Low-temperature series for the spontaneous magnetisation of the Ising model

1. Premises and conventions

Each of N lattice sites carries a spin σᵢ = ±1. The energy is

H = −J Σ⟨ij⟩ σᵢσⱼ − h Σᵢ σᵢ,   (1)

where the first sum counts each nearest-neighbour bond once, J > 0, and h > 0 is a field in energy units. The boundaries are periodic and the system is in canonical equilibrium at temperature T. We define

κ = J/(kB T),   u = exp(−4κ),   μ = exp(−2h/(kB T)).

The spontaneous magnetisation M is the mean spin per site, with N → ∞ taken first and h → 0⁺ (μ → 1) afterwards. The positive field selects the all-up ground state, about which we expand.

We treat three lattices, each with coordination number q and Nq/2 bonds: square (q = 4), simple cubic (q = 6) and diamond (q = 4). For the diamond lattice take, in units of a quarter of the cubic cell edge,

e₁ = (1, 1, 1),  e₂ = (1, −1, −1),  e₃ = (−1, 1, −1),  e₄ = (−1, −1, 1).

The A sites form the face-centred cubic lattice generated by the differences of these vectors. An A site at r is bonded to the four B sites at r + e₁, …, r + e₄.

All three lattices are bipartite: every bond joins two different sublattices, and we choose the periodic box to respect this. Every closed loop of bonds therefore has even length, and there are no triangles. Let s be the number of four-bond loops, or plaquettes, per site. The square lattice has s = 1. The simple cubic lattice has s = 3, one for each coordinate plane. On the diamond lattice a four-step return requires eᵢ − eⱼ + eₖ − eₗ = 0. Different unordered pairs of the four vectors have different sums, so j = i or j = k, and the walk retraces a step. Hence s = 0, and no loop is shorter than six bonds.

The last premise is that u is small enough for the expansion to converge uniformly in 0 < μ ≤ 1, so that limits and derivatives can be taken term by term. The convergence theorem for the low-temperature cluster expansion guarantees such a range of u for the nearest-neighbour ferromagnet on these lattices.

2. The weight of a set of overturned spins

The all-up state has energy E₀ = −NqJ/2 − Nh. Any other state is specified by its set S of overturned spins. Let S contain n sites, with b bonds joining two sites of S. The n sites have qn bond ends, and the internal bonds use 2b of them. The number of broken bonds, which join an up spin to a down spin, is therefore

P = qn − 2b.   (2)

P is even because q is even. A broken bond costs 2J and an overturned spin costs 2h, so

E − E₀ = 2JP + 2hn.

The Boltzmann weight relative to the ground state is u^(P/2) μⁿ. Let g(n, b) be the number of sets with given n and b. The partition function is exp(−E₀/(kB T)) times

Ξ = 1 + Z₁μ + Z₂μ² + Z₃μ³ + …,   Zₙ = Σ over b of g(n, b) u^(qn/2 − b).   (3)

The total spin is N − 2n, and (3) gives ⟨n⟩ = μ ∂(ln Ξ)/∂μ. Define the coefficients Lₙ by

(1/N) ln Ξ → L₁μ + L₂μ² + L₃μ³ + …   as N → ∞.

Differentiating and letting μ → 1 gives

M = 1 − 2(L₁ + 2L₂ + 3L₃ + 4L₄ + …).   (4)

3. Counting the sets

At each fixed n we take the box so large that no connected set of n sites wraps round it.

One spin. There are N choices, so g(1, 0) = N.

Two spins. An adjacent pair is a bond. For a separated pair, the second site must avoid the first site and its q neighbours, and the order of choosing does not matter. Thus

g(2, 1) = Nq/2,   g(2, 0) = N(N − 1 − q)/2.

Three spins. With no triangles, b is at most 2. A set with b = 2 is a central site together with two of its neighbours. A set with b = 1 is a bond and a detached site. The detached site must avoid the two ends of the bond and their 2(q − 1) further neighbours, which are all distinct because there are no triangles. That excludes 2q sites, so

g(3, 2) = Nq(q − 1)/2,   g(3, 1) = (Nq/2)(N − 2q).

Subtracting both from the total of N(N − 1)(N − 2)/6 triples leaves

g(3, 0) = N³/6 − (q + 1)N²/2 + N[1/3 + q(q + 1)/2].

Four spins. We need the two largest values of b. Without triangles, four sites have at most four bonds, and four bonds form a plaquette. Hence g(4, 4) = Ns.

A set with b = 3 is a star or an open chain. A star is a site with three of its neighbours, which gives Nq(q − 1)(q − 2)/6 sets. A chain is built by choosing its middle bond and extending each end in q − 1 ways. This construction also produces each plaquette four times, once for each omitted side, and those cases must be removed. Therefore g(4, 3) = Nt, with

t = q(q − 1)(q − 2)/6 + q(q − 1)²/2 − 4s.   (5)

This gives t = 18 for the square lattice, 83 for the simple cubic lattice and 22 for the diamond lattice.

4. Taking the logarithm

Insert (3) in ln(1 + y) = y − y²/2 + y³/3 − y⁴/4 + … and collect powers of μ:

NL₁ = Z₁,
NL₂ = Z₂ − Z₁²/2,
NL₃ = Z₃ − Z₁Z₂ + Z₁³/3,
NL₄ = Z₄ − Z₁Z₃ − Z₂²/2 + Z₁²Z₂ − Z₁⁴/4.

In NL₂ the coefficient of u^q is

N(N − 1 − q)/2 − N²/2 = −N(q + 1)/2.

In NL₃ the coefficient of u^(3q/2 − 1) is

(Nq/2)(N − 2q) − N²q/2 = −Nq²,

and that of u^(3q/2) is

g(3, 0) − N²(N − 1 − q)/2 + N³/3 = N[1/3 + q(q + 1)/2].

In each case the higher powers of N cancel. In NL₄ each subtracted product contains at most two internal bonds in total, so it starts at u^(2q − 2) or later and leaves the terms with b = 4 and b = 3 unchanged. The results are

L₁ = u^(q/2),
L₂ = (q/2) u^(q − 1) − [(q + 1)/2] u^q,
L₃ = [q(q − 1)/2] u^(3q/2 − 2) − q² u^(3q/2 − 1) + [1/3 + q(q + 1)/2] u^(3q/2),
L₄ = s u^(2q − 4) + t u^(2q − 3) + O(u^(2q − 2)).   (6)

5. The order at which larger sets enter

The power of u is fixed by P and not by n. To cut off (4) at four spins we therefore need a lower bound on P for larger sets.

Let pₙ be the smallest value of P/2 among sets of n sites, so that Zₙ starts at u^pₙ. Two sets placed far apart form a single set in which both n and P add, so pₘ₊ₙ ≤ pₘ + pₙ. Every product of Z's that occurs in Lₙ consequently starts at u^pₙ or later, and so does Lₙ.

Square lattice. Suppose S meets a₁ rows and a₂ columns. S is finite, so each of these lines contains at least two broken bonds, and P ≥ 2(a₁ + a₂). A row and a column share one site, so n ≤ a₁a₂. The inequality of arithmetic and geometric means then gives

n ≤ (P/4)².   (7)

For P ≤ 8 this requires n ≤ 4. Equations (6) thus contain all terms through u⁴.

Diamond lattice. The bonds along e₁ and e₂ form one family of infinite zigzag chains, and those along e₃ and e₄ form a second. Every site lies on one chain of each family. With m any integer, the two chains through the origin consist of the sites

(0, 2m, 2m) and (1, 2m + 1, 2m + 1),
(0, 2m, −2m) and (−1, 2m + 1, −2m − 1).

They share the origin and no other site. Translations, and inversion through a bond midpoint, carry this statement to every site. The two families can therefore replace the rows and columns, and (7) holds again.

For P ≤ 10, (7) allows n ≤ 6. Five sites contain no loop, so b ≤ 4 and P ≥ 12 by (2). Six sites have b ≤ 6, since the one possible loop is a hexagon through all of them and a further bond would create a shorter loop. Again P ≥ 12. Equations (6) thus contain all terms through u⁵.

Simple cubic lattice. Let S meet a₁, a₂ and a₃ lattice lines parallel to the three axes. As before, P ≥ 2(a₁ + a₂ + a₃). The Loomis–Whitney inequality for a finite set of lattice points and its three projections states that n² ≤ a₁a₂a₃. With the inequality of the means this gives n ≤ (P/6)^(3/2). For P ≤ 16 we obtain n ≤ (8/3)^(3/2) < 5. Equations (6) thus contain all terms through u⁸.

These bounds also show that each power of u in (4) receives contributions from finitely many Lₙ.

6. The series

Square lattice (q = 4, s = 1). Through u⁴,

L₁ = u²,  L₂ = 2u³ − (5/2)u⁴,  L₃ = 6u⁴,  L₄ = u⁴.

By (4) the coefficient of u⁴ in M is 10 − 36 − 8 = −34, and

M = 1 − 2u² − 8u³ − 34u⁴ + O(u⁵).   (8)

Simple cubic lattice (q = 6, s = 3). Through u⁸,

L₁ = u³,  L₂ = 3u⁵ − (7/2)u⁶,  L₃ = 15u⁷ − 36u⁸,  L₄ = 3u⁸.

The coefficient of u⁸ is −2[3·(−36) + 4·3], and

M = 1 − 2u³ − 12u⁵ + 14u⁶ − 90u⁷ + 192u⁸ + O(u⁹).   (9)

Diamond lattice (q = 4, s = 0). Through u⁵,

L₁ = u²,  L₂ = 2u³ − (5/2)u⁴,  L₃ = 6u⁴ − 16u⁵,  L₄ = 22u⁵.

The coefficient of u⁴ is 10 − 36 = −26 and that of u⁵ is −2[3·(−16) + 4·22] = −80, so

M = 1 − 2u² − 8u³ − 26u⁴ − 80u⁵ + O(u⁶).   (10)

The square and diamond lattices have the same q and hence the same L₁, L₂ and L₃. Their series first differ by the plaquette term −8u⁴.

Equation (8) can be checked against the Onsager–Yang formula for the square lattice below its critical temperature, M = [1 − 1/sinh⁴(2κ)]^(1/8). Since sinh²(2κ) = (1 − u)²/(4u), this reads M = (1 − w)^(1/8), with

w = 16u²/(1 − u)⁴ = 16u²(1 + 4u + 10u² + …).

The binomial expansion M = 1 − w/8 − (7/2)(w/8)² − … gives 1 − 2u² − 8u³ − (20 + 14)u⁴ + …, in agreement with (8).

The check of (8) against the Onsager–Yang formula can also be made at finite u, by plotting the exact M of the square lattice together with the series cut off after u², u³ and u⁴. Each added term brings the series closer to the exact curve from above, and at u = 0.1 the full expression (8) is too high by only 0.0029. No truncation follows the steep fall towards the critical point, where w = 1 and u = 3 − 2√2 = 0.1716, just beyond the right edge of the plot.

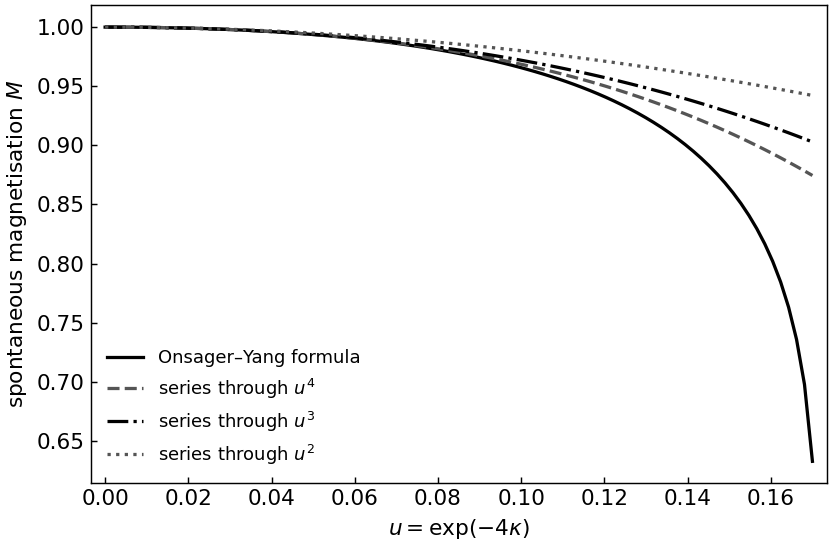

7. The origin of the positive terms

A connected cluster enters Lₙ with its positive count per site, so by (4) it lowers M.

Two separated flips behave differently. If they could be placed independently, they would contribute Z₁²/2 to Z₂ and cancel from the logarithm. They cannot occupy the same site, and on adjacent sites they form a bond, which has already been counted with its own weight. Each flip thus excludes q + 1 sites to the other. The resulting deficit in L₂ contributes +2(q + 1)u^q to M. In the same way, the 2q sites that a bond excludes to a detached flip contribute +6q² u^(3q/2 − 1).

On the simple cubic lattice no connected cluster has weight u⁶, so the first exclusion term appears alone as +14u⁶. At order u⁸ the second exclusion term outweighs the plaquettes. For q = 4 the first exclusion term, +10u⁴, has the same order as the three-site chains, which contribute −36u⁴, and the net coefficient is negative.

Every positive contribution to the u-dependent terms of (8), (9) and (10) therefore comes from exclusion between two separated pieces. Exclusion among three separated flips has the opposite sign: the last term of L₃ in (6) is positive and lowers M.

8. Numerical illustration

The series also apply to an antiferromagnet on these lattices. Let εᵢ = +1 on one sublattice and −1 on the other, and let spins τᵢ = ±1 have the energy

H = +J Σ⟨ij⟩ τᵢτⱼ − h Σᵢ εᵢτᵢ,   J > 0.

On every bond εᵢεⱼ = −1, so the substitution σᵢ = εᵢτᵢ turns this into (1). M is then the staggered magnetisation, the mean of εᵢτᵢ per site.

As a model for the dysprosium moments of DyPO₄, assume Ising spins on the diamond lattice with an antiferromagnetic nearest-neighbour coupling of assumed strength J/kB = 1.25 K. The numbers that follow belong to this model and are not measured properties of the compound. Take T = 2.0 K and assume that the convergence premise of section 1 holds there. Then κ = 0.625 and u = 0.0821, and the terms of (10) are

2u² = 0.01348
8u³ = 0.00442
26u⁴ = 0.00118
80u⁵ = 0.00030

The last two already include the exclusion terms 10u⁴ + 96u⁵, which together raise M by 0.00081. Subtracting the four terms from 1 gives the staggered magnetisation through order u⁵,

M = 0.9806.

To this order a fraction (1 − M)/2 = 0.00969 of the model's spins is overturned relative to the selected ground state.